# Inferring the memory of one spin-torque oscillator amplitude

**Student:** I have recall data from a model MgO junction oscillator. They were made for this exercise and rounded like measured data. Each input was held for 10 ns, and the amplitude was read once, at the end of the interval.

| Delay $d$ in intervals | Recall $C_d$ |
|---|---|
| 0 | 0.582 |
| 1 | 0.209 |
| 2 | 0.075 |

Each recall has a standard error of 0.002, rounding included. I want the amplitude relaxation rate and the readout signal-to-noise ratio. Can three numbers really give me both?

**Lecturer:** Two of them can, and the third tests the model. Start with the oscillator amplitude $\rho$ and its power $p=\rho^2$. Without input,

$$\dot\rho=-G(\rho^2)\,\rho,$$

where $G$ is damping minus spin-torque gain. At the operating power $p_0$, $G(p_0)=0$. Define $\Gamma_p=p_0G'(p_0)>0$ and let $x$ be the small deviation of $\rho$ from $\sqrt{p_0}$. To first order,

$$\dot x=-2\Gamma_p x+k u_n .$$

Here $u_n$ is the small input held during interval $n$, and $k$ is a constant. The inputs are independent, with zero mean and variance $\sigma_u^2$.

**Student:** Where does the 2 come from? I would have called the decay rate $\Gamma_p$.

**Lecturer:** From the derivative of $\rho^2$: $G(\rho^2)\approx 2\sqrt{p_0}\,G'(p_0)\,x$, and the remaining factor $\rho$ supplies another $\sqrt{p_0}$. Now integrate over one interval of length $T$:

$$x_n=a x_{n-1}+b u_n,\qquad a=e^{-2\Gamma_pT},\qquad b=\frac{k(1-a)}{2\Gamma_p}.$$

After the initial state has decayed,

$$x_n=b\sum_{d\ge0}a^d u_{n-d},\qquad \sigma_x^2=\frac{b^2\sigma_u^2}{1-a^2}.$$

The readout is $y_n=x_n+\xi_n$. The noise $\xi_n$ has zero mean, is uncorrelated with the inputs, and has variance $\sigma_\xi^2$. Define $S=\sigma_x^2/\sigma_\xi^2$, a ratio of variances.

**Student:** And recall is a correlation?

**Lecturer:** A squared one. Estimate $u_{n-d}$ by $w y_n$ and choose $w$ to minimise the mean-square error. Recall is one minus that minimum divided by $\sigma_u^2$:

$$C_d=\frac{\operatorname{cov}(u_{n-d},y_n)^2}{\sigma_u^2\sigma_y^2}.$$

The covariance is $ba^d\sigma_u^2$, and $\sigma_y^2=\sigma_x^2(1+1/S)$. Therefore

$$C_d=(1-a^2)a^{2d}\frac{S}{1+S},\qquad M=\sum_{d\ge0}C_d=\frac{S}{1+S}<1 .$$

## Inverting the data

**Student:** Then I add my three recalls, call the sum $M$, and solve for $S$.

**Lecturer:** Try it. The sum is 0.866, which would give $S=$ 6.46. But you have dropped every delay from 3 onward. Use the ratio of the first two recalls instead:

$$a^2=\frac{C_1}{C_0},\qquad \Gamma_p=\frac{1}{4T}\ln\frac{C_0}{C_1}.$$

Dividing $C_0$ by $1-a^2$ then gives the full sum:

$$M=\frac{C_0^2}{C_0-C_1},\qquad S=\frac{M}{1-M}=\frac{C_0^2}{D},\qquad D=C_0-C_1-C_0^2 .$$

A solution with $0<a<1$ and finite positive $S$ requires $0<C_1<C_0$ and $D>0$. Your data satisfy both conditions.

**Student:** So $a=$ 0.599, $\Gamma_p=$ 0.0256 ns$^{-1}$, $M=$ 0.908 and $S=$ 9.88. The missing tail changed $S$ that much?

**Lecturer:** The tail is $Ma^6=$ 0.0421. It matters because $1-M=1/(1+S)$, so

$$\frac{dS}{dM}=(1+S)^2 .$$

A small error in capacity is multiplied by the square of $1+S$.

**Student:** Two unknowns fitted to two numbers prove nothing.

**Lecturer:** Hence the third number. The model requires $C_2=C_1^2/C_0$, which is 0.0751. For independent errors of equal size $\sigma$, the difference $C_2-C_1^2/C_0$ has standard error

$$\sigma\sqrt{1+4a^4+a^8},$$

or 0.0025 here. The observed difference is smaller than that, so these data give no reason to reject the geometric decay.

## Carrying the errors through

**Student:** What error bars do I put on the parameters?

**Lecturer:** Differentiate the inversion formulas:

$$\frac{\partial S}{\partial C_0}=\frac{C_0(C_0-2C_1)}{D^2},\qquad \frac{\partial S}{\partial C_1}=\frac{C_0^2}{D^2},$$

$$\frac{\partial\Gamma_p}{\partial C_0}=\frac{1}{4TC_0},\qquad \frac{\partial\Gamma_p}{\partial C_1}=-\frac{1}{4TC_1}.$$

With $T$ taken as known and independent recall errors, first-order propagation gives

$$\sigma_S=\frac{\sigma C_0}{D^2}\sqrt{(C_0-2C_1)^2+C_0^2},\qquad
\sigma_\Gamma=\frac{\sigma}{4T}\sqrt{\frac1{C_0^2}+\frac1{C_1^2}} .$$

| Parameter | Estimate | Standard error |
|---|---|---|
| $\Gamma_p$ in ns$^{-1}$ | 0.0256 | 2.5 × 10⁻⁴ |
| $M$ | 0.908 | 0.0051 |
| $S$ | 9.88 | 0.60 |

The error of $M$ follows from $\sigma_M=\sigma_S/(1+S)^2$. The relative error of $S$ is 6.1 percent, against 0.99 percent for $\Gamma_p$.

**Student:** Both recalls come from the same record. Why should their errors be independent?

**Lecturer:** They need not be. If their correlation coefficient is $\kappa$, the variance of $S$ gains the term

$$2\kappa\sigma^2\frac{\partial S}{\partial C_0}\frac{\partial S}{\partial C_1}.$$

Since $|\kappa|\le1$, the standard error cannot exceed the sum of the two absolute contributions. To first order, that bound is 0.74 for $S$. The same argument gives 3.3 × 10⁻⁴ ns$^{-1}$ for $\Gamma_p$.

**Student:** And a symmetric error bar, when $S$ has a denominator that can vanish?

**Lecturer:** Test it without linearising. Keep $C_0$ fixed and move $C_1$ down and up by one standard error. $S$ runs from 9.34 to 10.5, and the upward step is the larger one. The symmetric bar is the first-order result.

**Student:** The specification for this model junction says the signal-to-noise variance ratio is 10. Your estimate misses it.

**Lecturer:** By less than one standard error. The data are consistent with the specification. The value from your truncated sum lies more than five standard errors below my estimate.

## Does a shorter interval buy more memory?

**Student:** Then I'll halve $T$. The factor $a$ rises, old inputs survive for more intervals, and the capacity grows.

**Lecturer:** At fixed $S$ it stays the same: $1-a^2$ falls and compensates the slower decay with $d$. But $S$ does not stay fixed if you keep the input variance and noise variance unchanged. Insert $b$ into $\sigma_x^2$:

$$S=\frac{k^2\sigma_u^2}{4\Gamma_p^2\sigma_\xi^2}\,\frac{1-a}{1+a}
=\frac{k^2\sigma_u^2}{4\Gamma_p^2\sigma_\xi^2}\tanh(\Gamma_pT).$$

A shorter interval gives the amplitude less time to respond. With $T$ halved, the inferred parameters predict $S=$ 5.02 and $M=$ 0.834.

Recall $C_d$ at the first three delays and the full sum $M$ are plotted against the interval $T$, with $\Gamma_p$ held at 0.0256 ns$^{-1}$ and the prefactor $k^2\sigma_u^2/(4\Gamma_p^2\sigma_\xi^2)$ at 39.4. The points are your data at $T=$ 10 ns. Going from there to the halved interval, $C_0$ and $M$ fall while $C_2$ rises.

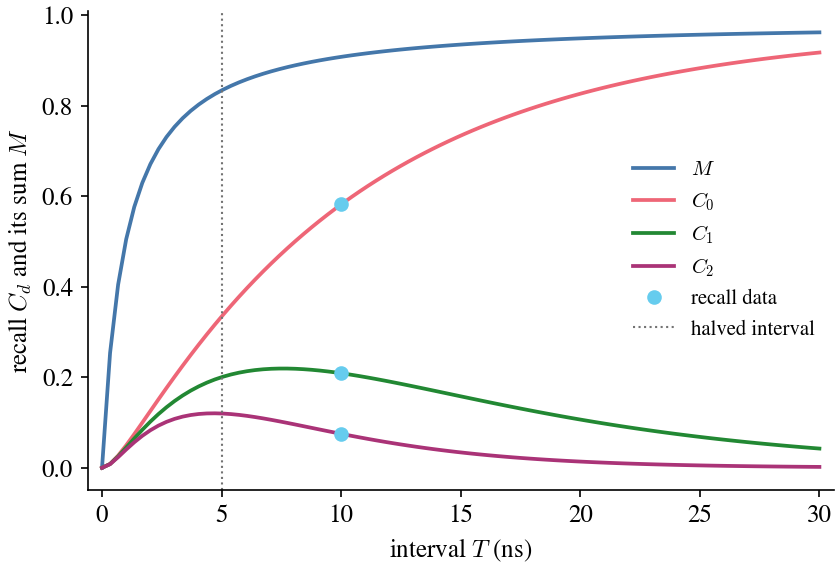

**Student:** So I spread the memory over more delays and end up with less of it.

**Lecturer:** Yes, under those premises. The relaxation rate and $T$ set how recall is distributed over delays; the signal-to-noise ratio sets the total, which stays below one for this single readout.